Power-law tail and crossover time in the decay of a quantum-dot state

An electron leaks out of a quantum dot through a thin barrier. Under the premises of section 1, which include a power-law energy distribution at the lower edge of the spectrum, its survival probability finally follows a power of time. This text derives the power, its prefactor and the time at which it takes over.

1. Premises and conventions

Energies are counted from the threshold of the continuum, ε = E − Eth. The initial state ψ is normalised and has no overlap with bound states. With energy-normalised continuum states |ε⟩ and w(ε) = |⟨ε|ψ⟩|², the survival amplitude, apart from the phase factor exp(−i Eth t/ħ), is

A(t) = ∫₀^∞ w(ε) exp(−iεt/ħ) dε,  P(t) = |A(t)|².  (1)

Γ(·) denotes the Gamma function and γ a resonance width. Three premises on w are used:

(a) Near threshold w(ε) = ε^s g(ε), with s > −1, g analytic and g(0) = C > 0.
(b) For some η > 0, w continues analytically into the half-strip Re ε ≥ 0, −η ≤ Im ε < 0, except for finitely many simple poles inside it.
(c) In the half-strip w tends to zero as Re ε → ∞, and it is integrable along the lower edge.

2. The long-time law

Move the path in (1) from the real axis to the left and lower edges of the half-strip. The contour between the old and new paths runs clockwise, so each pole εⱼ contributes −2πi times its residue:

A(t) = Σⱼ Zⱼ exp(−iεⱼt/ħ) + I(t) + J(t),  Zⱼ = −2πi Res w(εⱼ).  (2)

Here J is the integral along the lower edge. It is bounded by exp(−ηt/ħ) times a constant. Each pole has Im εⱼ < 0, so its term also decays exponentially. On the left edge ε = −iy, which gives

I(t) = −i ∫₀^η (−iy)^s g(−iy) exp(−yt/ħ) dy.

Analyticity gives |g(−iy) − C| ≤ My with a constant M. Replacing g by C therefore changes the integral by a relative amount of order ħ/t. Extending the upper limit to infinity adds an exponentially small term. The remaining integral is a Gamma function:

I(t) = C (−i)^(s+1) Γ(s+1) (ħ/t)^(s+1) [1 + O(ħ/t)].  (3)

Since the other terms in (2) are exponentially small,

|A(t)| → C Γ(s+1) (ħ/t)^(s+1),  P(t) → C² Γ(s+1)² (ħ/t)^(2s+2).  (4)

3. The exponent for a partial wave

Let the potential vanish beyond a radius b and let the radial function u₀(r) of ψ vanish beyond a finite radius. Take the solution φ(k,r) with φ/r^(l+1) → 1 at r = 0, where ε = ħ²k²/2m. This boundary condition does not contain k, so by Poincaré's theorem φ is an entire function of k². Beyond b,

φ = μ(k) kr j_l(kr) + ν(k) kr y_l(kr).

The Wronskians of φ with the two Bessel solutions show that k^(l+1)μ and k^(−l)ν are even analytic functions of k. Hence μ² + ν² equals k^(−2l−2) times an even analytic function.

An energy-normalised wave has the asymptotic amplitude [2m/(πħ²k)]^(1/2), while φ has the amplitude (μ² + ν²)^(1/2). Therefore

w(ε) = 2m |∫φu₀dr|² / [πħ²k(μ² + ν²)].  (5)

At k = 0 the outer solution is φ = c r^(l+1) + c′ r^(−l). Since kr j_l(kr) → (kr)^(l+1)/(2l+1)!!, we have k^(l+1)μ → (2l+1)!! c. If c ≠ 0, which means no bound state or resonance exactly at threshold, and if ∫φ(0,r)u₀dr ≠ 0, then (5) gives w ∝ k^(2l+1). Thus

s = l + 1/2,  P(t) ∝ t^(−(2l+3)).  (6)

For an s wave, P falls as t^(−3).

4. A solvable dot

Model the dot as a sphere of radius a with a thin barrier Λδ(r − a). Dot and surroundings share one isotropic mass m and one band edge, the threshold. The initial state is the lowest s state of the closed sphere, u₀ = (2/a)^(1/2) sin(πr/a) for r < a. Define

q = ka,  E₀ = ħ²/(2ma²),  G = 2mΛa/ħ²,

and take G ≥ 3. The barrier is repulsive, so there is no bound state.

Write the solution as B sin(kr) inside and sin(kr + δ) outside. Continuity and the slope jump (G/a)u(a) require

sin(q + δ) = B sin q,  cos(q + δ) = B[cos q + (G/q) sin q].

Squaring and adding gives B² = 1/[1 + (G/q) sin 2q + (G²/q²) sin²q]. The overlap integral is ∫₀¹ sin(πx) sin(qx) dx = π sin q/(π² − q²). With the factor 2/π for normalisation in q, the distribution p(q) dq = w(ε) dε is

p(q) = 4πq² sin²q / [(π² − q²)² F(q) F̄(q)],  (7)

where F(q) = q + G sin q exp(iq) and F̄(q) = q + G sin q exp(−iq). On the real axis F̄ is the complex conjugate of F.

As q → 0, F and F̄ both tend to (1 + G)q, so p → 4q²/[π³(1 + G)²]. With ε = E₀q² and w = p/(2E₀q),

C = 2/[π³(1 + G)² E₀^(3/2)],  s = 1/2.  (8)

Using Γ(3/2) = √π/2 in (4), the tail of the dot is

|A(t)| → [ħ/(E₀t)]^(3/2) / [π^(5/2)(1 + G)²].  (9)

5. The resonance pole

A zero q = α − iβ of F with α > 0 satisfies G exp(2iq) = G − 2iq, or

G exp(2β) cos 2α = G − 2β,  G exp(2β) sin 2α = −2α.  (10)

Here β > 0. A zero with β < 0 would give a normalisable state with complex energy, which a Hermitian Hamiltonian excludes. For real q ≠ 0, |F|² = (q + G sin q cos q)² + G² sin⁴q is positive.

Set v = 2α. The second equation needs sin v < 0. Eliminating β gives

h(v) = ln[−v/(G sin v)] − v cot v − G = 0.  (11)

The derivative is h′ = [(v − sin v cos v)² + sin⁴v]/(v sin²v) > 0. In each interval (2n − 1)π < v < 2nπ, h rises from −∞ to +∞, so each interval holds one zero.

Squaring and adding (10) gives

v² = G²[exp(4β) − 1] + 4Gβ − 4β².  (12)

For G ≥ 3 the right side increases with β. The zero with n = 1 therefore has the smallest α and the smallest β. Equation (12) also gives β ≤ v²/(4G²) ≤ π²/G² < π/2 < α for this zero, so its energy has a positive real part:

ε₁ = E₀(α − iβ)² = ε_r − iγ/2,  ε_r = E₀(α² − β²),  γ = 4αβE₀.  (13)

Choose η between γ/2 and the corresponding half-width for n = 2. The half-strip then holds one pole. The zeros of F̄ are the complex conjugates of those of F and lie outside it. At large Re ε, Im q tends to zero, sin q stays bounded and w falls as |ε|^(−5/2). All premises of section 1 are met.

For the residue, F′(q₁) = 1 + G − 2iq₁. From F(q₁) = 0 follow sin²q₁ = q₁² exp(−2iq₁)/G² and F̄(q₁) = −2iq₁² exp(−2iq₁)/G, whose ratio is i/(2G). Hence

Z = 4π²q₁² / [G(π² − q₁²)²(1 + G − 2iq₁)].  (14)

The resonance term alone gives P = |Z|² exp(−γt/ħ), with lifetime ħ/γ.

6. The crossover time

Define the crossover as the later time at which the resonance term and the leading tail have equal modulus. Let x = γt/ħ count lifetimes, let R = ε_r/γ, and write C = κγ/(2πε_r^(s+2)), which defines the pure number κ. Equality reads

|Z| exp(−x/2) = κΓ(s+1) R^(−(s+2)) x^(−(s+1))/(2π).

Taking −2 times the logarithm gives

x = 2(s+2) ln R + 2(s+1) ln x + 2 ln[2π|Z|/(κΓ(s+1))].  (15)

The function x − 2(s+1) ln x has its minimum at x = 2(s+1), so the later root lies above that value. If R → ∞ while |Z| and κ tend to finite positive limits, the later root grows without bound and ln x/x → 0. Then

x / ln R → 2(s+2),  which is 5 for an s wave.  (16)

The dot meets this condition as G → ∞. Equations (10) and (12) give α → π, G(π − α) → π and G²β → π². It follows that R/G² → 1/(4π), |Z| → 1 and, from (8), κ → 1. The crossover thus comes after a number of lifetimes of order ln[(E_r − Eth)/γ], where E_r = Eth + ε_r, with the coefficient 5 in the leading term.

7. Numerical illustration: s-wave escape from a spherical Si dot

Take a model of a silicon dot of radius 2.5 nm inside a silicon matrix, separated from it by a thin oxide shell. The assumed effective mass is 0.26 electron masses, and the assumed barrier strength is Λ = 1.2 eV nm. The results belong to this model.

The scales are E₀ = 23.4 meV and G = 20.5. Solving (11) and inserting the root in (13) and (14) gives:

Resonance energy above threshold: ε_r = 211 meV
Width: γ = 5.54 meV
Lifetime: ħ/γ = 119 fs
Ratio: R = 38.1
Pole strength: |Z| = 0.995
Threshold factor: κ = 0.902

For s = 1/2, equation (15) becomes

x = 5 ln R + 3 ln x + 2 ln[4√π |Z|/κ].

Its later root is x = 32.8 lifetimes. The three terms on the right contribute 18.2, 10.5 and 4.11. The crossover time is

t = xħ/γ = 3.89 ps.

At this time the resonance term alone and the leading tail alone each correspond to a survival probability of 5.76 × 10⁻¹⁵. In the asymptotic regime that follows, each doubling of the time divides P by 8.

When does the power-law tail overtake the exponential decay? The survival probabilities given by the resonance term alone and by the leading tail alone are plotted against time, with the dot radius fixed at 2.5 nm, the effective mass at 0.26 electron masses and the barrier strength at Λ = 1.2 eV nm. On the logarithmic scale the resonance term falls along a straight line, while the tail flattens and is the larger of the two after 3.89 ps.

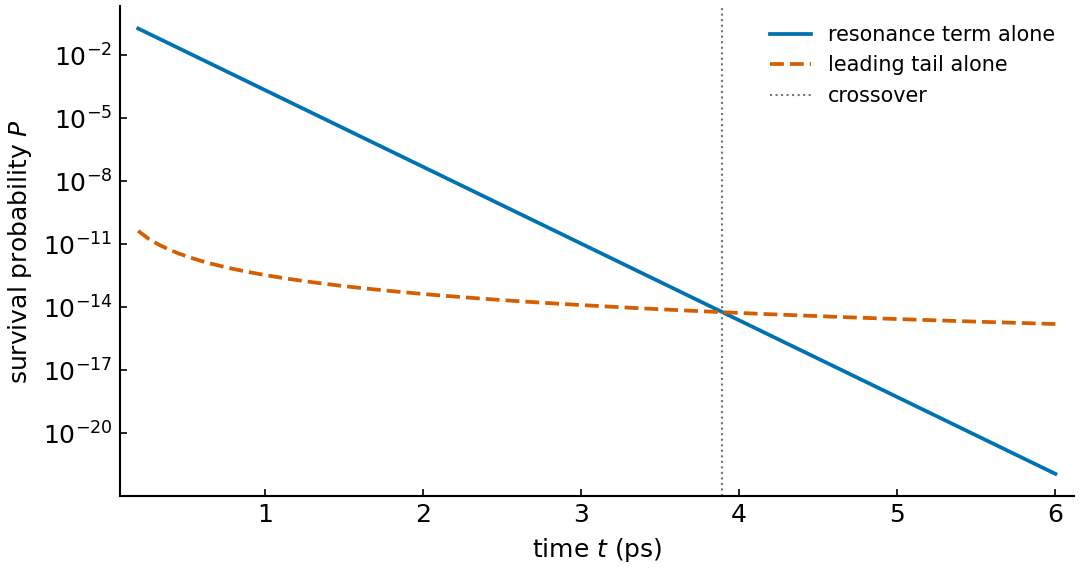

